# Trap-limited removal time of hydrogen from a p-type layer

## Statement

A p-type layer of thickness $L$ contains a uniform density $N_A$ of acceptors and a much smaller density of hydrogen. Free hydrogen diffuses with diffusivity $D$ and is captured by acceptors with capture radius $r_c$. The resulting acceptor–hydrogen pairs are immobile and dissociate at the rate $\nu$. One face of the layer is a perfect exit for hydrogen and the other is blocked. Define the capture rate $\kappa$ of a free atom, the capture length $\ell$, and two dimensionless ratios:

$$
\kappa=4\pi D r_cN_A,\qquad \ell=\frac{1}{\sqrt{4\pi r_cN_A}},\qquad \varepsilon_1=\frac{\nu}{\kappa},\qquad \varepsilon_2=\left(\frac{\pi\ell}{2L}\right)^2 . \tag{1}
$$

Retrapping is called strong when both ratios are small. The condition $\varepsilon_1\ll1$ says that capture is much faster than dissociation. The condition $\varepsilon_2\ll1$ says that the layer is much thicker than the capture length. The limit $\varepsilon_1\to0$, $\varepsilon_2\to0$ is called the trap-limited case. Under the premises listed in the next section, four results hold.

**Effective diffusivity.** In the trap-limited case the total hydrogen density obeys a diffusion equation with the coefficient

$$
D_{\mathrm{eff}}=\nu\ell^2=\frac{\nu}{4\pi r_cN_A}. \tag{2}
$$

At fixed $\nu$ and $r_c$ this coefficient is independent of the free-hydrogen diffusivity $D$.

**Removal time.** In the same case the slowest decay time of the hydrogen content is

$$
\tau_*=\frac{4L^2}{\pi^2D_{\mathrm{eff}}}=\frac{16\,r_cN_AL^2}{\pi\nu}. \tag{3}
$$

**Error bound.** For any positive values of the two ratios, the slowest decay time $\tau_0$ of the coupled free and bound populations satisfies

$$
\max(\varepsilon_1,\varepsilon_2)<\frac{\tau_0}{\tau_*}-1<\varepsilon_1+\varepsilon_2 . \tag{4}
$$

Thus $\tau_*$ is a lower bound on $\tau_0$, and the smallness of both ratios is necessary and sufficient for the two times to agree closely.

**Retained fraction.** If the hydrogen starts uniformly distributed and bound in pairs, the fraction still in the layer at time $t$ is, in the trap-limited case,

$$
R_*(t)=\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{1}{(2n+1)^2}\exp\!\left[-\frac{(2n+1)^2\,t}{\tau_*}\right]. \tag{5}
$$

## Premises and conventions

The layer occupies $0\le x\le L$ and is uniform in the other two directions. The density of free hydrogen is $f(x,t)$, the density of pairs is $b(x,t)$, and the total hydrogen density is $c=f+b$. The density $N_A$ counts all acceptors, paired or not. Boltzmann's constant is $k_B$ and the elementary charge is $e_0$.

1. **Uniform, isothermal layer.** The acceptors are immobile. The temperature $T$ and the quantities $N_A$, $D$, $r_c$ and $\nu$ are constant in space and time during the anneal, which begins at $t=0$.

2. **Two states of hydrogen.** Hydrogen is either a mobile positive ion or a member of a neutral, immobile pair. A free ion diffuses and drifts, with a mobility tied to $D$ by the Einstein relation. The model contains no hydrogen molecules and no other traps.

3. **Diffusion-limited capture by independent acceptors.** A free ion is bound when it reaches a reaction radius $r_0$ around an unpaired acceptor. Each such acceptor captures at the steady rate that it would have if it were isolated in a medium of free-hydrogen density $f$. This premise is adopted for capture spheres that fill a small fraction $\phi=\tfrac43\pi r_c^3N_A$ of the volume.

4. **First-order dissociation.** Each pair releases its hydrogen into the free population at the rate $\nu$. An excursion that ends on the same acceptor before the ion has escaped from its neighbourhood is not counted as a dissociation.

5. **Dilute hydrogen and flat bands.** The hydrogen density satisfies $c\ll N_A$, and the equations are kept to first order in it. Without hydrogen the layer has no macroscopic electric field. The field produced by the hydrogen is the linear response of the layer and its holes to that small disturbance.

6. **One blocked face and one perfect exit.** No hydrogen crosses the face $x=0$. At $x=L$ every free ion that arrives is removed and none enters, so that the free density vanishes there.

## Proof

### Step 1. The capture rate

Let $U(r)$ be the potential energy of a free ion at distance $r$ from an unpaired acceptor, with $U\to0$ at large $r$. Let $\rho(r)$ be the density of free ions around that acceptor. By premise 2, the number of ions that cross a sphere of radius $r$ inward per unit time is

$$
J=4\pi r^2D\left(\frac{d\rho}{dr}+\frac{\rho}{k_BT}\frac{dU}{dr}\right)
=4\pi r^2D\,e^{-U/k_BT}\,\frac{d}{dr}\!\left(\rho\,e^{U/k_BT}\right).
$$

In the steady state of premise 3, $J$ is the same for every sphere. Divide by $4\pi r^2De^{-U/k_BT}$ and integrate from $r_0$, where $\rho=0$, to infinity, where $\rho=f$:

$$
\frac{J}{4\pi D}\int_{r_0}^{\infty}\frac{e^{U/k_BT}}{r^2}\,dr=f .
$$

This gives the capture rate per acceptor and defines the capture radius:

$$
J=4\pi Dr_cf,\qquad \frac{1}{r_c}=\int_{r_0}^{\infty}\frac{e^{U(r)/k_BT}}{r^2}\,dr . \tag{6}
$$

For $U=0$ the integral gives $r_c=r_0$. For a Coulomb attraction $U=-k_BT\,r_O/r$, where $r_O$ is the distance at which the attraction equals $k_BT$, the substitution $u=1/r$ gives $r_c=r_O/(1-e^{-r_O/r_0})$. For any $U$, the definition in (6) involves the potential, the reaction radius and the temperature, and it does not involve $D$. The capture rate is therefore proportional to $D$.

### Step 2. The linear transport equations

The density of unpaired acceptors is $N_A-b$. By (6), pairs form at the rate $4\pi Dr_c(N_A-b)f$ per unit volume, and by premise 4 they break up at the rate $\nu b$. With $\mathcal{E}$ the macroscopic electric field, the flux of free ions along $x$ is

$$
j=-D\frac{\partial f}{\partial x}+\frac{e_0D}{k_BT}\,\mathcal{E}f .
$$

Conservation of hydrogen in each state requires

$$
\frac{\partial f}{\partial t}=-\frac{\partial j}{\partial x}-4\pi Dr_c(N_A-b)f+\nu b,\qquad
\frac{\partial b}{\partial t}=4\pi Dr_c(N_A-b)f-\nu b .
$$

Two terms are of second order in the hydrogen density. One is the product $bf$, which describes the filling of the traps. The other is the drift term $\mathcal{E}f$, because $\mathcal{E}$ is itself of first order by premise 5. Dropping both leaves

$$
\frac{\partial f}{\partial t}=D\frac{\partial^2f}{\partial x^2}-\kappa f+\nu b,\qquad
\frac{\partial b}{\partial t}=\kappa f-\nu b, \tag{7}
$$

with $\kappa$ as defined in (1). Premise 6 becomes

$$
\frac{\partial f}{\partial x}(0,t)=0,\qquad f(L,t)=0 . \tag{8}
$$

The equation for $b$ contains no spatial derivative, so $b$ needs no boundary condition.

### Step 3. The effective diffusivity

Adding the two equations (7) cancels the reaction terms:

$$
\frac{\partial c}{\partial t}=D\frac{\partial^2f}{\partial x^2}. \tag{9}
$$

Putting $b=c-f$ into the first of equations (7) gives

$$
\left(\frac{\partial}{\partial t}-D\frac{\partial^2}{\partial x^2}+\kappa+\nu\right)f=\nu c .
$$

Apply $D\,\partial^2/\partial x^2$ to both sides. It commutes with the operator in brackets, whose coefficients are constant, and by (9) it turns $f$ into $\partial c/\partial t$. Then divide by $\kappa$ and use $D/\kappa=\ell^2$, which follows from (1). The result is a closed equation for the total density:

$$
(1+\varepsilon_1)\frac{\partial c}{\partial t}+\frac{1}{\kappa}\frac{\partial^2c}{\partial t^2}-\ell^2\frac{\partial^3c}{\partial x^2\,\partial t}=\nu\ell^2\,\frac{\partial^2c}{\partial x^2}. \tag{10}
$$

Consider a profile that varies on a time scale $t_c$ and a length scale $x_c$. Relative to $\partial c/\partial t$, the three additional terms on the left have the sizes $\varepsilon_1$, $1/(\kappa t_c)$ and $\ell^2/x_c^2$. When these three numbers tend to zero, (10) reduces to

$$
\frac{\partial c}{\partial t}=D_{\mathrm{eff}}\frac{\partial^2c}{\partial x^2},\qquad D_{\mathrm{eff}}=\nu\ell^2=\frac{\nu}{4\pi r_cN_A},
$$

which is (2). For the scales $t_c=\tau_*$ and $x_c=2L/\pi$ the three numbers are $\varepsilon_1$, $\varepsilon_1\varepsilon_2$ and $\varepsilon_2$, so all of them vanish in the trap-limited case.

The cancellation of $D$ can be traced to a single flight between release and capture. Far from the faces, a free ion is captured between the times $t$ and $t+dt$ after its release with probability $\kappa e^{-\kappa t}dt$. Its mean square displacement along $x$ at time $t$ is $2Dt$. The average over flights is

$$
\langle\Delta x^2\rangle=\int_0^\infty 2Dt\,\kappa e^{-\kappa t}\,dt=\frac{2D}{\kappa}=2\ell^2 .
$$

A larger $D$ shortens the flight in the same proportion as it speeds up the spreading, and the distance covered stays the same. One such step is made per cycle of mean duration $1/\nu+1/\kappa$. Half the mean square step divided by this duration is $D_{\mathrm{eff}}/(1+\varepsilon_1)$, which is the ratio of the coefficients of $\partial^2c/\partial x^2$ and $\partial c/\partial t$ in (10).

The remaining steps solve (7) and (8) directly, without assuming that $\varepsilon_1$ or $\varepsilon_2$ is small.

### Step 4. Spatial modes

The eigenfunctions of $\partial^2/\partial x^2$ that satisfy (8) are $\cos q_nx$. The cosine has zero slope at $x=0$, and its vanishing at $x=L$ fixes

$$
q_n=\frac{m\pi}{2L},\qquad m=2n+1,\qquad n=0,1,2,\dots
$$

The abbreviation $m=2n+1$ is kept throughout. By the Sturm–Liouville theorem these functions form a complete orthogonal set for square-integrable functions on the layer, and each has the squared norm $L/2$. Both densities can therefore be expanded in them, with the coefficients

$$
f_n(t)=\frac2L\int_0^Lf\cos q_nx\,dx,\qquad b_n(t)=\frac2L\int_0^Lb\cos q_nx\,dx,
$$

and $c_n=f_n+b_n$. Two integrations by parts give

$$
\int_0^L\frac{\partial^2f}{\partial x^2}\cos q_nx\,dx=\left[\frac{\partial f}{\partial x}\cos q_nx+q_nf\sin q_nx\right]_0^L-q_n^2\int_0^Lf\cos q_nx\,dx .
$$

The bracket vanishes at $x=0$ because the slope of $f$ and the sine are zero there. It vanishes at $x=L$ because the cosine and $f$ are zero there. Projecting (7) on mode $n$ thus gives two ordinary differential equations that involve no other mode:

$$
\frac{d}{dt}\begin{pmatrix}f_n\\ b_n\end{pmatrix}
=-\begin{pmatrix}\gamma_n+\kappa&-\nu\\ -\kappa&\nu\end{pmatrix}\begin{pmatrix}f_n\\ b_n\end{pmatrix},\qquad \gamma_n=Dq_n^2 . \tag{11}
$$

Here $\gamma_n$ is the rate at which the mode would decay in a layer without traps. The sum of the two rows is $dc_n/dt=-\gamma_nf_n$.

### Step 5. The decay rates and the slowest of them

A solution of (11) proportional to $e^{-\lambda t}$ exists when $\lambda$ is an eigenvalue of the matrix, that is, a root of

$$
P(\lambda)=\lambda^2-(\gamma_n+\kappa+\nu)\lambda+\nu\gamma_n . \tag{12}
$$

The discriminant can be written as $(\gamma_n+\kappa-\nu)^2+4\kappa\nu$, which is positive. The two roots are therefore real and distinct:

$$
\lambda_n^{\pm}=\frac12\left[\gamma_n+\kappa+\nu\pm\sqrt{(\gamma_n+\kappa-\nu)^2+4\kappa\nu}\right]. \tag{13}
$$

Their sum $\gamma_n+\kappa+\nu$ and their product $\nu\gamma_n$ are positive, so both roots are positive and every mode decays.

Substitution in (12) gives

$$
P(\nu)=-\kappa\nu,\qquad P(\gamma_n)=-\kappa\gamma_n,\qquad P(\kappa+\nu)=-\kappa\gamma_n .
$$

A quadratic with positive leading coefficient is negative between its roots and positive outside them. The three arguments therefore lie between the roots:

$$
\lambda_n^-<\min(\nu,\gamma_n),\qquad \lambda_n^+>\max(\gamma_n,\kappa+\nu). \tag{14}
$$

In particular every fast rate $\lambda_n^+$ exceeds $\nu$, and every slow rate $\lambda_n^-$ is below $\nu$.

To order the slow rates, differentiate $P(\lambda_n^-)=0$ with respect to $\gamma_n$ at fixed $\kappa$ and $\nu$. Since $\gamma_n+\kappa+\nu-2\lambda_n^-=\lambda_n^+-\lambda_n^-$, the derivative is

$$
\frac{\partial\lambda_n^-}{\partial\gamma_n}=\frac{\nu-\lambda_n^-}{\lambda_n^+-\lambda_n^-}>0 .
$$

The rate $\gamma_n$ increases with $n$, so $\lambda_0^-$ is the smallest of all the rates. Using the product of the roots, the slowest decay time is

$$
\tau_0=\frac{1}{\lambda_0^-}=\frac{\gamma_0+\kappa+\nu+\sqrt{(\gamma_0+\kappa-\nu)^2+4\kappa\nu}}{2\nu\gamma_0},\qquad \gamma_0=\frac{\pi^2D}{4L^2}. \tag{15}
$$

It remains to show that this slowest exponential is present in the hydrogen content. Write $c_n(t)=A_ne^{-\lambda_n^-t}+B_ne^{-\lambda_n^+t}$. The initial value and the initial slope give $A_n+B_n=c_n(0)$ and $\lambda_n^-A_n+\lambda_n^+B_n=\gamma_nf_n(0)$. Hence

$$
A_n=\frac{\lambda_n^+c_n(0)-\gamma_nf_n(0)}{\lambda_n^+-\lambda_n^-},\qquad B_n=c_n(0)-A_n . \tag{16}
$$

The function $\cos q_0x$ is positive inside the layer. Any non-negative initial densities that contain some hydrogen therefore have $c_0(0)>0$ and $0\le f_0(0)\le c_0(0)$. Because $\lambda_0^+>\gamma_0$ by (14), the amplitude $A_0$ is positive. The integral of $\cos q_0x$ over the layer is also positive, so the content decays as $e^{-t/\tau_0}$ at long times for every such initial distribution.

### Step 6. The trap-limited time and its error bound

The sum of the reciprocals of two roots equals their sum divided by their product. For the roots of (12) this gives

$$
\frac{1}{\lambda_n^-}+\frac{1}{\lambda_n^+}=\frac{\kappa}{\nu\gamma_n}+\frac{1}{\gamma_n}+\frac{1}{\nu}. \tag{17}
$$

For $n=0$ the first term on the right is

$$
\frac{\kappa}{\nu\gamma_0}=\frac{4\pi Dr_cN_A}{\nu}\cdot\frac{4L^2}{\pi^2D}=\frac{16\,r_cN_AL^2}{\pi\nu}=\tau_* .
$$

The factor $D$ cancels between $\kappa$ and $\gamma_0$. The other two terms are the decay time without traps and the lifetime of one pair. Since $\nu/\kappa=\varepsilon_1$ and $\gamma_0/\kappa=q_0^2\ell^2=\varepsilon_2$, they are

$$
\frac{1}{\gamma_0}=\varepsilon_1\tau_*,\qquad \frac1\nu=\varepsilon_2\tau_* .
$$

With $\gamma_n=m^2\gamma_0$, equation (17) becomes

$$
\frac{1}{\lambda_n^-}-\frac{\tau_*}{m^2}=\frac{1}{\gamma_n}+\frac1\nu-\frac{1}{\lambda_n^+}.
$$

By (14), the time $1/\lambda_n^+$ is positive and shorter than both $1/\gamma_n$ and $1/\nu$. The right side is therefore less than the sum of these two times and greater than the longer of them. Multiplying by $m^2/\tau_*$ gives

$$
\max(\varepsilon_1,m^2\varepsilon_2)<\frac{m^2}{\lambda_n^-\tau_*}-1<\varepsilon_1+m^2\varepsilon_2 . \tag{18}
$$

For $n=0$ this is the bound (4). The upper bound shows that $\tau_0/\tau_*\to1$ when both ratios tend to zero, which proves (3). The lower bound shows that $\tau_0/\tau_*$ stays away from unity if either ratio stays away from zero.

Letting $D\to\infty$ with the other parameters fixed sends $\varepsilon_1$ to zero and leaves $\varepsilon_2$ unchanged. The two bounds then meet, and $\tau_0\to\tau_*+1/\nu$. Fast free diffusion thus leaves both the trap-limited time and the lifetime of one pair in the removal time.

### Step 7. The retained fraction

Take the initial state $f=0$, $b=c_{\mathrm{in}}$, with $c_{\mathrm{in}}$ a constant. The mean of $\cos q_nx$ over the layer is $2(-1)^n/(m\pi)$, so that

$$
f_n(0)=0,\qquad c_n(0)=\frac{4(-1)^n}{m\pi}\,c_{\mathrm{in}} .
$$

Equation (16) then gives $c_n(t)=c_n(0)\,g_n(t)$, with

$$
g_n(t)=\frac{\lambda_n^+e^{-\lambda_n^-t}-\lambda_n^-e^{-\lambda_n^+t}}{\lambda_n^+-\lambda_n^-}.
$$

The retained fraction $R$ is the mean of $c$ over the layer divided by $c_{\mathrm{in}}$. Averaging the cosine series term by term gives

$$
R(t)=\sum_{n=0}^\infty w_n\,g_n(t),\qquad w_n=\frac{8}{\pi^2m^2}. \tag{19}
$$

The weights add up to unity, by Parseval's theorem applied to a constant function.

Now take the trap-limited case at fixed $n$ and fixed $t/\tau_*$. By (18), $\lambda_n^-\tau_*$ tends to $m^2$ from below. By (14), $\lambda_n^+>\kappa$, and so

$$
\frac{\lambda_n^-}{\lambda_n^+}<\frac{m^2}{\kappa\tau_*}=m^2\varepsilon_1\varepsilon_2\to0 .
$$

It follows that $g_n\to e^{-m^2t/\tau_*}$. Each $g_n$ starts at unity, tends to zero at long times, and has the derivative

$$
\frac{dg_n}{dt}=-\frac{\lambda_n^+\lambda_n^-}{\lambda_n^+-\lambda_n^-}\left(e^{-\lambda_n^-t}-e^{-\lambda_n^+t}\right)\le0 ,
$$

so it lies between zero and unity. The terms of (19) are thus bounded by the summable weights $w_n$. By the dominated convergence theorem the limit may be taken term by term, which proves (5).

In (5), the terms with $n\ge1$ have $m^2\ge9$ and the total weight $1-8/\pi^2$. Their sum, divided by the first term, is at most $(\pi^2/8-1)\,e^{-8t/\tau_*}$. When this bound is small, the first term determines the annealing time $t_R$ needed to reach a target fraction $R_t$:

$$
t_R=\tau_*\ln\frac{8}{\pi^2R_t}. \tag{20}
$$

### Step 8. The mean removal time and the number of recaptures

For the same initial state, $-dR/dt$ is the probability density of the time at which an atom leaves. An integration by parts gives the mean removal time as $\bar t=\int_0^\infty R\,dt$. This integral can be found without the mode expansion.

Define $F(x)=\int_0^\infty f\,dt$ and $G(x)=\int_0^\infty b\,dt$. Integrate (9) and the second of equations (7) over all time, using the fact that both densities decay to zero:

$$
D\frac{d^2F}{dx^2}=-c_{\mathrm{in}},\qquad \kappa F-\nu G=-c_{\mathrm{in}} .
$$

The function $F$ inherits the boundary conditions (8), so that

$$
F=\frac{c_{\mathrm{in}}\,(L^2-x^2)}{2D},\qquad G=\frac{c_{\mathrm{in}}+\kappa F}{\nu}.
$$

The mean of $F$ over the layer is $c_{\mathrm{in}}L^2/(3D)$. The quantity $\kappa F$ is the number of captures per unit volume during the whole anneal. The mean number of recaptures per atom is therefore

$$
M=\frac{\kappa L^2}{3D}=\frac{L^2}{3\ell^2}=\frac{4\pi}{3}r_cN_AL^2 . \tag{21}
$$

The mean of $F+G$ over the layer, divided by $c_{\mathrm{in}}$, is the mean removal time:

$$
\bar t=\frac{1+M}{\nu}+\frac{L^2}{3D}. \tag{22}
$$

An atom waits a mean time $1/\nu$ in its first pair and again after each of its $M$ recaptures, and it spends a mean total time $L^2/(3D)$ in free flight. The number $M$ does not contain $D$. Since $M/\nu=\pi^2\tau_*/12$, the ratio $\bar t/\tau_*$ tends to $\pi^2/12$ in the trap-limited case.

## Consequences

**Thickness and doping.** At fixed $r_c$ and $\nu$, the time (3) is proportional to $N_AL^2$. For a fixed number of acceptors per unit area, $N_AL$, it is proportional to $L$. It does not depend on the initial hydrogen density, because the equations (7) are linear.

**Two exits.** If both faces are perfect exits, the modes are sines and the smallest wave number is $\pi/L$ in place of $\pi/(2L)$. Steps 5 and 6 then apply with $\gamma_0$ and $\varepsilon_2$ multiplied by four. The trap-limited time becomes $\tau_*/4$.

**Temperature.** Suppose that $\nu=\nu_0\exp(-E_d/k_BT)$, with a constant prefactor $\nu_0$ and a dissociation energy $E_d$, and that $r_c$ is independent of temperature. Then $\tau_*$ is proportional to $\exp(E_d/k_BT)$, and the activation energy of hydrogen removal is $E_d$.

**Meaning of the independence of $D$.** In local equilibrium the second of equations (7) gives $\kappa f=\nu b$. The equilibrium constant of pairing is then

$$
K=\frac{b}{fN_A}=\frac{4\pi Dr_c}{\nu},\qquad\text{so that}\qquad D_{\mathrm{eff}}=\frac{D}{KN_A}.
$$

This is (2) written in other parameters. A change of $D$ at fixed $K$ and $r_c$ changes $\nu$, and with it $D_{\mathrm{eff}}$, in proportion. A change of $D$ at fixed $\nu$ and $r_c$ changes $K$ and leaves $D_{\mathrm{eff}}$ as it was. A trap-limited decay time, together with $L$ and $N_A$, therefore determines the ratio $\nu/r_c$ and leaves $D$ undetermined.

## Numerical illustration: a carbon-doped InGaAs base

Consider a model of a carbon-doped InGaAs base layer with thickness $L$ = 100 nm and acceptor density $N_A$ = 1.0 × 10¹⁹ cm⁻³. It is annealed at 450 °C, that is, at $T$ = 723.15 K. The upper face is assumed to be a perfect exit and the face toward the collector is assumed to be blocked. The parameters in the following table are also assumed, so the results are those of the model and are not measured properties of InGaAs.

| Assumed parameter | Value |
|---|---|
| Capture radius $r_c$ | 1 nm |
| Dissociation prefactor $\nu_0$ | 1.0 × 10¹³ s⁻¹ |
| Dissociation energy $E_d$ | 1.8 eV |
| Free-hydrogen diffusivity $D$ at the annealing temperature | 1.0 × 10⁻⁸ cm²/s |
| Initial hydrogen density $c_{\mathrm{in}}$, uniform and bound | 2.0 × 10¹⁷ cm⁻³ |

**Conditions.** Hydrogen initially occupies 2.0 % of the acceptors, and the capture spheres fill 4.2 % of the volume. These are the two fractions that premises 5 and 3 take to be small. The dissociation rate is $\nu$ = 2.85 s⁻¹. From (1), the capture rate is $\kappa$ = 1.26 × 10⁵ s⁻¹ and the capture length is $\ell$ = 2.82 nm. The two ratios are $\varepsilon_1$ = 2.27 × 10⁻⁵ and $\varepsilon_2$ = 0.00196, so retrapping is strong.

**Decay time.** Equations (2) and (3) give $D_{\mathrm{eff}}$ = 2.27 × 10⁻¹³ cm²/s and $\tau_*$ = 178.5 s. The full expression (15) gives $\tau_0$ = 178.8 s. This exceeds $\tau_*$ by 0.199 %, which does not pass the upper bound $\varepsilon_1+\varepsilon_2$ of (4). Without traps the same layer would have the decay time $1/\gamma_0$ = 0.00405 s. By (21) and (22), an atom is recaptured on average 419 times and leaves after a mean time of 147 s.

**Dependence on the free diffusivity.** The next table repeats the calculation for other assumed values of $D$, with $\nu$ and $r_c$ fixed. The values of $\tau_*$ and $\varepsilon_2$ are the same in every row.

| $D$ (cm²/s) | $\varepsilon_1$ | $\tau_0$ from (15) (s) | $\tau_0/\tau_*-1$ (%) |
|---|---|---|---|
| 1.0 × 10⁻¹² | 0.227 | 219.3 | 22.9 |
| 1.0 × 10⁻¹⁰ | 0.00227 | 179.2 | 0.423 |
| 1.0 × 10⁻⁸ | 2.27 × 10⁻⁵ | 178.8 | 0.199 |
| 1.0 × 10⁻⁶ | 2.27 × 10⁻⁷ | 178.8 | 0.196 |

From the second row to the fourth, $D$ rises by a factor of 1.0 × 10⁴ while $\tau_0$ falls by 0.23 %. In the first row $\varepsilon_1$ exceeds one fifth, and $\tau_0$ exceeds $\tau_*$ by more than one fifth, as the lower bound in (4) requires.

The slowest decay time $\tau_0$ from (15) is plotted against $D$, together with $\tau_*$ and the decay time without traps, $1/\gamma_0$, at fixed $\nu$ = 2.85 s⁻¹, $r_c$ = 1 nm, $N_A$ = 1.0 × 10¹⁹ cm⁻³ and $L$ = 100 nm. The two limiting times cross where $\varepsilon_1=1$, that is, at $D=D_{\mathrm{eff}}$ = 2.27 × 10⁻¹³ cm²/s. Well below this value $\tau_0$ follows $1/\gamma_0$ and falls as $1/D$, while well above it $\tau_0$ levels off just above $\tau_*$ = 178.5 s, so that faster free diffusion no longer speeds up the removal.

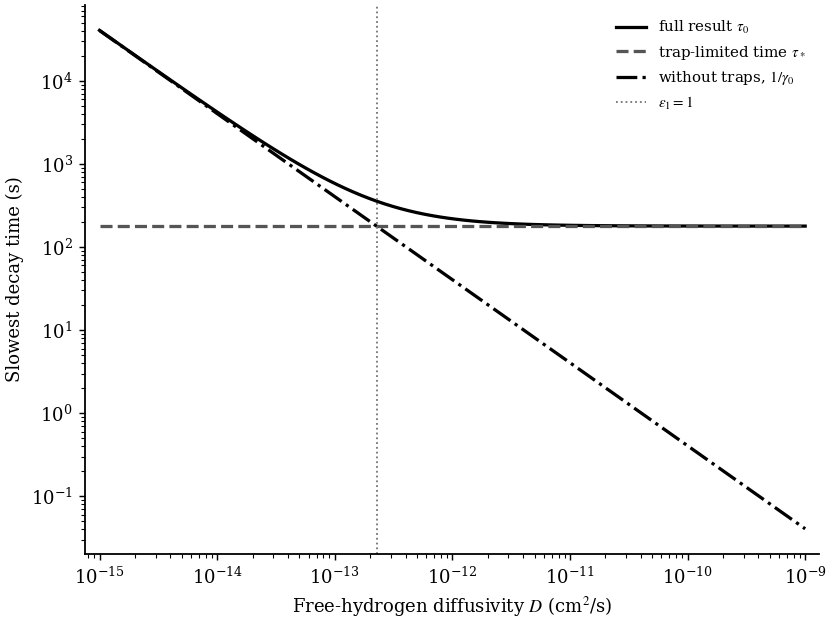

**Annealing time.** For the original value of $D$, an anneal of 600 s leaves the fraction 0.0283 of the hydrogen according to the full series (19), and 0.0281 according to the trap-limited series (5), each summed over its first ten terms. By (20), lowering the hydrogen content to the fraction 0.05 of its initial value, which is a mean density of 1.0 × 10¹⁶ cm⁻³, takes $t_R$ = 497 s in this model.